McWeeny purification: origin, basin and order of convergence

Conventions and claim

I work in a real orthonormal basis of N functions. Matrices are real, symmetric and N × N unless I say otherwise, and a number standing among matrices means that multiple of the unit matrix. D is the density matrix for one spin, so a closed-shell determinant has D² = D, and Tr D counts its doubly occupied orbitals. The norm ‖A‖ is the largest absolute eigenvalue of A. I write A > B when A − B is positive definite and A ≥ B when it is positive semidefinite. A prime marks the next iterate, and an index k marks the result of k steps.

The iteration is

D′ = 3D² − 2D³.   (1)

With n₋ = (1 − √3)/2 ≈ -0.3660 and n₊ = (1 + √3)/2 ≈ 1.3660, I claim four things.

(a) Equation (1) is a steepest-descent step of length 1/2 on Tr(D² − D)², where length means the factor that multiplies the gradient.

(b) Eigenvalues in (n₋, 1/2) go to 0 and those in (1/2, n₊) go to 1. If the whole spectrum of D₀ lies in these two intervals, Dₖ tends to the projector P on the eigenvectors of D₀ with eigenvalue above 1/2.

(c) For an eigenvalue n, define the error as e = n in the lower interval and e = 1 − n in the upper one. Then e′ = 3e² − 2e³, so the convergence is of second order.

(d) In terms of X = 2D − 1, equation (1) is the Newton–Schulz iteration X′ = (3X − X³)/2 for the matrix sign.

My example is the Hückel model of butadiene. It assumes four orthonormal π functions in a chain, one diagonal element α, one coupling β < 0 between neighbours, and four electrons. Thus H = α + βT, where T has the rows

(0, 1, 0, 0), (1, 0, 1, 0), (0, 1, 0, 1), (0, 0, 1, 0).

I start from a matrix that gives lower levels larger occupations,

D₀ = 1/2 + s(α − H)/(2|β|) = (1 + sT)/2,  X₀ = sT,   (2)

with a scale s > 0. Both α and β drop out of D₀, so I need no values for them.

Route 1: descent on the idempotency defect

The gradient. I put W = D² − D and Ω(D) = Tr W². Since W is symmetric, Ω is the sum of the squares of its elements. It is non-negative and vanishes if and only if D is idempotent. A symmetric variation δD, which need not commute with D, changes W to first order by

δW = D δD + δD D − δD.

Cyclic permutation under the trace gives

δΩ = 2 Tr(W δW) = 2 Tr[(WD + DW − W) δD].

W commutes with D, so δΩ = Tr(G δD) with

G = 2W(2D − 1) = 4D³ − 6D² + 2D.   (3)

G is symmetric, and it is the gradient of Ω in the inner product Tr(AB). A descent step of length η is D′ = D − ηG. For η = 1/2 the terms linear in D cancel,

D′ = D − 2D³ + 3D² − D = 3D² − 2D³,

which proves (a).

Reduction to one variable. By the spectral theorem D has an orthonormal set of eigenvectors. The new matrix is a polynomial in D, so it has the same eigenvectors, and each eigenvalue n moves independently of the others:

n′ = n − η(4n³ − 6n² + 2n).

The slope of this map is 1 − η(12n² − 12n + 2), which equals 1 − 2η at both n = 0 and n = 1. A small deviation from either value is therefore multiplied by 1 − 2η to first order. This singles out η = 1/2 as the one length that removes the linear term. It is the reciprocal of the curvature, equal to 2, of the function (n² − n)² at its two minima.

From here on η = 1/2 and n′ = f(n) = 3n² − 2n³. I need four identities, each of which follows by multiplying out, with n₋ + n₊ = 1 and n₋n₊ = −1/2:

f(n) = n²(3 − 2n),   (4)

f(n) − n = −n(1 − n)(1 − 2n),   (5)

f(n) − 1/2 = −2(n − 1/2)(n − n₋)(n − n₊),   (6)

f(1 − n) = 1 − f(n).   (7)

By (5) the fixed points are 0, 1/2 and 1.

The basin. Take n in (n₋, 1/2). Equation (4) gives f(n) ≥ 0. In (6) the three brackets are negative, positive and negative, so f(n) < 1/2. One step thus brings n into [0, 1/2), and later steps keep it there. On (0, 1/2) the right side of (5) is negative, so from then on the sequence decreases or sits at 0. A decreasing sequence bounded below converges, and by continuity of f its limit is a fixed point. The single fixed point in [0, 1/2) is 0.

The reflection n → 1 − n carries (n₋, 1/2) onto (1/2, n₊), and by (7) it commutes with the iteration. Every n in (1/2, n₊) therefore goes to 1. The eigenvectors stay fixed and there are finitely many eigenvalues, so Dₖ → P. This proves (b).

Neither interval can be extended. The point 1/2 is fixed, and by (6) both n₋ and n₊ land on it in one step and stay there.

The order. In the lower interval e = n, so e′ = f(e). In the upper interval e = 1 − n, and (7) gives e′ = 1 − f(n) = f(e) again. In both cases

e′ = 3e² − 2e³,   (8)

with no further terms. A nonzero error remains nonzero, because 3 − 2e > 0, and e′/e² = 3 − 2e tends to 3. The order is two and no higher, which proves (c).

After the first step all errors lie in [0, 1/2). There df/de = 6e(1 − e) is non-negative, so the largest error remains the largest. Hence εₖ = ‖Dₖ − P‖ obeys (8) itself for k ≥ 1. Dropping the cubic term gives 3ε′ ≤ (3ε)². If 3εₘ < 1 at some step m ≥ 1, induction yields

εₘ₊ₖ ≤ (3εₘ)^(2^k)/3.   (9)

The centred variable. I substitute n = (1 + x)/2 and find

x′ = 2f(n) − 1 = (1 + x)²(2 − x)/2 − 1 = (3x − x³)/2 ≡ g(x).   (10)

The two intervals become (−√3, 0) and (0, √3), and their limits become −1 and +1. Each eigenvalue of X = 2D − 1 thus goes to its own sign, which proves (d).

Equation (10) also bounds the speed near n = 1/2. For |x| < √3 the factor x′/x = (3 − x²)/2 is at most 3/2. An error between 0 and e requires |x| ≥ 1 − 2e, so the number of steps needed to reach it satisfies

k ≥ ln[(1 − 2e)/|x₀|] / ln(3/2).   (11)

Outside the two intervals. For |x| > √3 a step reverses the sign of x and multiplies its magnitude by (x² − 3)/2. This factor increases with |x| and equals 1 at |x| = √5, so I have three cases.

If |x| > √5, the factor exceeds 1 and grows at every step, and the sequence diverges.

If |x| = √5, the sequence alternates between √5 and −√5.

If √3 < |x| < √5, the factor is below 1 and shrinks at every step. After a finite number m of sign reversals the magnitude is at most √3. If it equals √3, the next step gives x = 0. Otherwise the sequence converges to (−1)^m times its original sign.

The band with one reversal is √3 < |x| < b, where b is the root above √3 of (b³ − 3b)/2 = √3, namely b = 2.148. An occupation between n₊ and (1 + b)/2 = 1.574 therefore goes to 0, although it starts above 1. By (7), one between (1 − b)/2 = −0.574 and n₋ goes to 1. The intervals in (b) are thus the immediate basins, meaning the largest intervals around 0 and 1 whose points all converge to those values. The full basins contain further pieces.

I compare the eigenvalue nₖ after one, three and six steps as a function of its starting value n₀, drawing only n₀ ≥ 1/2 because (7) gives the other half by reflection. As k grows, the curves flatten toward 1 in the immediate basin between 1/2 and n₊ = 1.366, and toward 0 in the band with one reversal between n₊ and (1 + b)/2 = 1.574. Just beyond that band the curves for k = 3 and k = 6 rise to 1 again, which shows a further piece of the basin of 1.

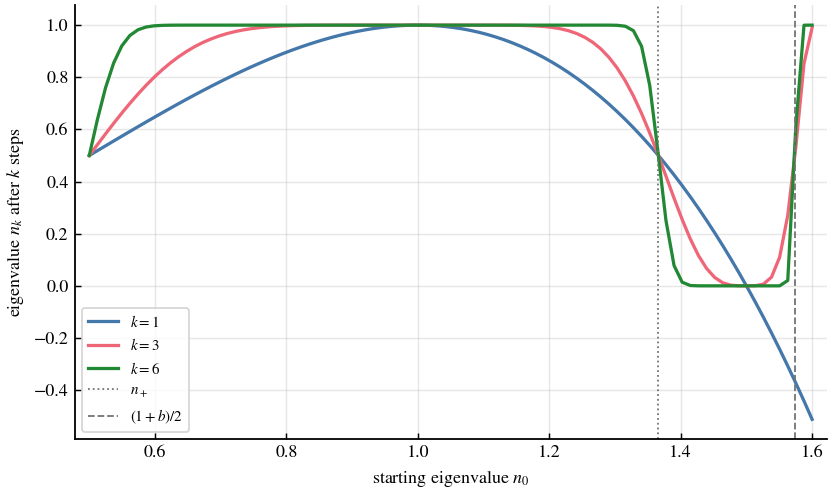

Butadiene from its eigenvectors. I use sin((r − 1)θ) + sin((r + 1)θ) = 2 cos θ sin(rθ) and require the sine to vanish at r = 0 and r = 5. The normalised eigenvectors and the eigenvalues of T are then

uⱼ(r) = √(2/5) sin(jrπ/5),  tⱼ = 2 cos(jπ/5),  j, r = 1, …, 4.

With τ = (1 + √5)/2 the eigenvalues are τ, 1/τ, −1/τ and −τ. The levels are α + βtⱼ, and since β < 0 the ground state occupies j = 1 and 2. The start (2) has the eigenvalues (1 + s tⱼ)/2. Those for j = 1 and 2 lie in the upper interval and the other two in the lower interval when

0 < s < √3/τ = 1.070.   (12)

The limit is then P = u₁u₁ᵀ + u₂u₂ᵀ. I define the bond order between sites r and r + 1 as 2P(r, r + 1). With sin(π/5) sin(2π/5) = √5/4 the first one is

2P(1,2) = (8/5) sin(π/5) sin(2π/5) = 2/√5.

The same sum over two orbitals gives the remaining elements:

2P(3,4) = 2/√5,  2P(2,3) = 1/√5,  2P(1,4) = −1/√5,

P(r,r) = 1/2,  P(1,3) = P(2,4) = 0.   (13)

The π energy is 2 Tr(PH) = 4α + 2β(τ + 1/τ) = 4α + 2√5 β.

Route 2: solving X² = 1 by matrix algebra

I now start afresh, with no function to minimise and no result of Route 1. A matrix D is idempotent if and only if X = 2D − 1 satisfies X² = 1, because X² − 1 = 4(D² − D). I look for a solution of this equation and prove convergence with matrix inequalities.

The target. Let X₀ be nonsingular, and let |X₀| be the unique positive definite square root of X₀². It commutes with X₀. The matrix sign is

S = X₀|X₀|⁻¹.   (14)

It is symmetric and S² = 1, so it is orthogonal, and P = (1 + S)/2 is a projector. If X₀v = xv, then |X₀|v = |x|v and Sv = (x/|x|)v. This P therefore projects on the subspace where X₀ is positive, which is the subspace where D₀ exceeds 1/2.

Building the iteration. I define the residual R = 1 − X². Newton's method replaces X by X + Δ and drops Δ² from (X + Δ)² = 1, leaving

XΔ + ΔX = R.

I seek Δ among the matrices that commute with X. Then 2XΔ = R, and the Newton iterate is

X + Δ = (X + X⁻¹)/2.   (15)

To remove the inverse I use a Schulz step. If Y is a trial inverse of X, the matrix Y(2 − XY) has the squared defect, since

1 − XY(2 − XY) = (1 − XY)².

The target S is its own inverse, so I take X itself as the trial inverse. The improved inverse is X(2 − X²), with defect R². Putting it in place of X⁻¹ in (15) gives the Newton–Schulz iteration

X′ = (3X − X³)/2 = XB,  B = (3 − X²)/2 = 1 + R/2.   (16)

Every iterate is a polynomial in X₀. All the matrices X, R and B, at all steps, therefore commute with each other and with S and |X₀|.

The residual. From X² = 1 − R and (16),

R′ = 1 − (1 − R)(1 + R/2)² = (3R² + R³)/4.   (17)

The triangle inequality and ‖AB‖ ≤ ‖A‖ ‖B‖ then give

‖R′‖ ≤ ‖R‖²(3 + ‖R‖)/4 ≤ ‖R‖²  for ‖R‖ ≤ 1.   (18)

The region of convergence. The step (16) multiplies X by B, and I want that factor to be positive definite so that it preserves the sign. Together with nonsingularity, this gives my premise

0 < X₀² < 3.   (19)

I use the fact that a product of commuting positive definite matrices is positive definite, and is semidefinite if one of the factors is semidefinite. Suppose that at some step 0 < X² < 3. Then B > 0, and so X′² = X²B² > 0. Also 3 + R = 4 − X² > 0, so (17) gives R′ = R²(3 + R)/4 ≥ 0, which says X′² ≤ 1. Thus

0 < X′² ≤ 1,  or equivalently  0 ≤ R′ < 1.

The premise reproduces itself, and by induction it holds at every step. In finite dimension 0 ≤ R₁ < 1 implies that ρ = ‖R₁‖ is less than 1, even if ‖R₀‖ was not. Repeated use of (18) gives

‖Rₖ‖ ≤ ρ^(2^(k−1)),  k ≥ 1.   (20)

Identifying the limit. A vanishing residual does not yet tell me which square root of 1 is approached. For that I put Aₖ = SXₖ. Equations (14) and (16) give

Aₖ = |X₀| B₀ B₁ ⋯ Bₖ₋₁ > 0,

since all the factors commute and are positive definite. Moreover Aₖ² = Xₖ² = 1 − Rₖ, so

1 − Aₖ = Rₖ(1 + Aₖ)⁻¹.

The inverse on the right has norm below 1 because Aₖ > 0. Since Xₖ − S = S(Aₖ − 1) and S is orthogonal,

‖Xₖ − S‖ = ‖1 − Aₖ‖ ≤ ‖Rₖ‖ ≤ ρ^(2^(k−1)).   (21)

The iteration converges to the sign of X₀. The two bounds in (19) cannot be relaxed to include equality. If X₀v = 0 or X₀²v = 3v for a nonzero vector v, then X₁v = 0 by (16). Every later iterate annihilates v too, and no limit can have square 1.

The order. I multiply (16) by S and use S² = 1 to get A′ = A(3 − A²)/2. This factorises as

1 − A′ = (1 − A)²(2 + A)/2.

I define the error matrix E = (1 − A)/2. Then 1 − A = 2E and 2 + A = 3 − 2E, so

E′ = 3E² − 2E³.   (22)

For a symmetric matrix ‖E²‖ = ‖E‖², and the triangle inequality gives

3‖E‖² − 2‖E‖³ ≤ ‖E′‖ ≤ 3‖E‖² + 2‖E‖³.

Unless E vanishes, ‖E′‖/‖E‖² therefore tends to 3.

Back to the density matrix. Substituting X = 2D − 1 in (16),

D′ = (1 + X′)/2 = 1/2 + [3(2D − 1) − (2D − 1)³]/4 = 3D² − 2D³.

This is (1), and with (21) it proves (d). Premise (19) says that every eigenvalue of D₀ obeys 0 < |2n − 1| < √3, that is, lies in (n₋, 1/2) or (1/2, n₊). With (21) this proves (b), the statement for a single eigenvalue being the case N = 1. Next, D − P = (X − S)/2 = −SE, so ‖E‖ = ‖D − P‖. On the range of P, where S = 1, the error matrix is 1 − D. On the complement, where S = −1, it is D. Its eigenvalues are the errors defined in (c), and (22) proves that claim.

For (a) I note that Tr(D² − D)² = Tr R²/16. With δR = −X δX − δX X and δX = 2δD, its variation is

δ(Tr R²)/16 = −Tr(XR δX)/4 = −Tr(XR δD)/2.

The gradient with respect to D is −XR/2. By (16) the step is D′ − D = XR/4, which is −1/2 times that gradient. The length 1/2 comes out here as a consequence of the construction.

Butadiene without eigenvectors. The characteristic polynomial of T is t⁴ − 3t² + 1. The Cayley–Hamilton theorem gives T⁴ = 3T² − 1, and from it I read off

T⁻¹ = T(3 − T²),  (T² + 1)² = 5T².

The matrix (T² + 1)/√5 is positive definite and has the square T², so it is |T|. The factor s > 0 cancels in (14), and

S = T|T|⁻¹ = |T|T⁻¹ = (T + T⁻¹)/√5 = (4T − T³)/√5.   (23)

Multiplying out, I find that √5 S has the rows

(0, 2, 0, −1), (2, 0, 1, 0), (0, 1, 0, 2), (−1, 0, 2, 0).

Then P = (1 + S)/2 agrees with (13) element by element.

The same polynomial gives (T² − 3/2)² = 5/4. Since Tr(T² − 3/2) = 0, both roots ±√5/2 occur, and ‖T²‖ = (3 + √5)/2 = τ². T is invertible, so (19) reduces to s²τ² < 3. This is condition (12) again.

Running the iteration for butadiene

I take s = 1/2, for which all eigenvalues of D₀ lie between 0 and 1. The errors come in two equal pairs. The outer orbitals j = 1, 4 start with (1 − sτ)/2 = 0.0955, and the inner orbitals j = 2, 3 start with (1 − s/τ)/2 = 0.345. The inner pair therefore sets εₖ. In the table the errors follow from (8) and the matrix elements from (1).

k | εₖ | εₖ/εₖ₋₁² | 2Dₖ(1,2) | 2Dₖ(2,3)
0 | 0.3455 | – | 0.500000 | 0.500000
1 | 0.2756 | 2.309 | 0.625000 | 0.562500
2 | 0.1860 | 2.449 | 0.726318 | 0.547241
3 | 0.09093 | 2.628 | 0.813084 | 0.497464
4 | 0.02330 | 2.818 | 0.873584 | 0.460095
5 | 0.001604 | 2.953 | 0.892993 | 0.448100
6 | 7.708 × 10⁻⁶ | 2.997 | 0.894420 | 0.447218
7 | 1.782 × 10⁻¹⁰ | 3.000 | 0.894427 | 0.447214

The ratio approaches 3, and the bond orders approach 2/√5 = 0.894427 and 1/√5 = 0.447214. For an error of 1/10, inequality (11) demands k ≥ 2.35, and the third step is indeed the first to fall below that error. Route 1 bounds the last entry through (9), with m = 1, by ε₇ ≤ 1.7 × 10⁻⁶. Route 2 has ρ = 0.7986, and half of the bound (21) gives ε₇ ≤ 2.8 × 10⁻⁷.

Three other scales show the role of the basin.

For s = 1 the outer eigenvalues of D₀ are 1.309 and -0.309. They lie outside [0, 1], but (12) holds. One step gives g(τ) = 1/(2τ) and g(1/τ) = τ/2, the starting values for s = 1/2 with the two pairs exchanged. The errors εₖ are those of the table, one step later.

For s = 1.2 the lowest orbital starts at x = 1.942, between √3 and b, and moves to x = −0.748. The inner pair stays within its intervals. The limit is u₂u₂ᵀ + u₄u₄ᵀ, which is idempotent and has trace 2. Its energy is 4α + 2β(1/τ − τ) = 4α − 2β, above the ground state by 6.47 |β|. Idempotency and the correct electron number together thus do not identify the ground state.

For s = 1.5, above √5/τ = 1.382, the lowest orbital runs through x = 2.43, −3.51, 16.3 and diverges.

What each route assumes

Route 1 assumes a choice of penalty, Tr(D² − D)², and a choice of inner product, Tr(AB). These two fix the direction of the step, and the demand that the linear error vanish fixes its length. Symmetry of D enters three times: it makes Ω a sum of squares, it makes G the gradient, and it supplies the orthonormal eigenvectors. The convergence proof then rests on the monotone convergence of a real sequence. Because this route follows each eigenvalue along the whole real line, it also yields the sign reversals, the two-cycle at x = ±√5 and the divergence beyond it.

Route 2 assumes a Newton correction that commutes with X, and a single Schulz step started from X in place of the inverse. It needs no penalty and no step length to construct the iteration. For convergence it uses premise (19), the uniqueness of the positive definite square root and the norm inequalities. Symmetry enters through the ordering of matrices, the identification of the limit and the norm equalities. Identities (16) and (17) hold for any square matrix, and (18) holds in any submultiplicative norm. So even for a nonsymmetric X₀, the condition ‖R₀‖ < 1 in such a norm makes the sum of the ‖Rₖ‖ finite. Then ‖X′‖ ≤ ‖X‖(1 + ‖R‖/2) keeps the iterates bounded, the increments XR/2 are summable, and Xₖ converges to a matrix whose square is 1.

Both routes assume an orthonormal basis. With a positive definite overlap matrix M, idempotency reads DMD = D, and the arguments apply to M^(1/2) D M^(1/2). Transforming back gives D′ = 3DMD − 2DMDMD, with the intervals in (b) referring to the eigenvalues of DM.

Both routes take the electron number and the occupied subspace from the start. For D₀ = 1/2 + λ(μ − H) with λ > 0, premise (19) requires that μ is not a level of H and that 2λ‖H − μ‖ < √3. The limit then projects on the levels below μ, and its trace is the number of those levels. In (2) I chose μ = α, which lies between the second and third levels of butadiene.

Finally, both routes assume that nothing alters the matrix between steps. To see what an alteration does, I put D = P + ζV, with V symmetric and ζ small, and write Q = 1 − P. To first order in ζ, D² changes by ζ(PV + VP) and D³ by ζ(PV + PVP + VP). Hence

D′ = P + ζ(PV + VP − 2PVP) + O(ζ²) = P + ζ(PVQ + QVP) + O(ζ²).

The occupied–occupied and virtual–virtual blocks of V are removed to first order, while the occupied–virtual blocks pass through unchanged. These surviving blocks are the first-order change of P under an orbital rotation: with the antisymmetric matrix K = QVP − PVQ, the commutator KP − PK equals PVQ + QVP. The rotated matrix exp(ζK) P exp(−ζK) is itself a projector, and so a fixed point of (1). The second-order convergence is therefore convergence to the projector defined by D₀, and a rotation between occupied and virtual orbitals contained in D₀ remains in the limit.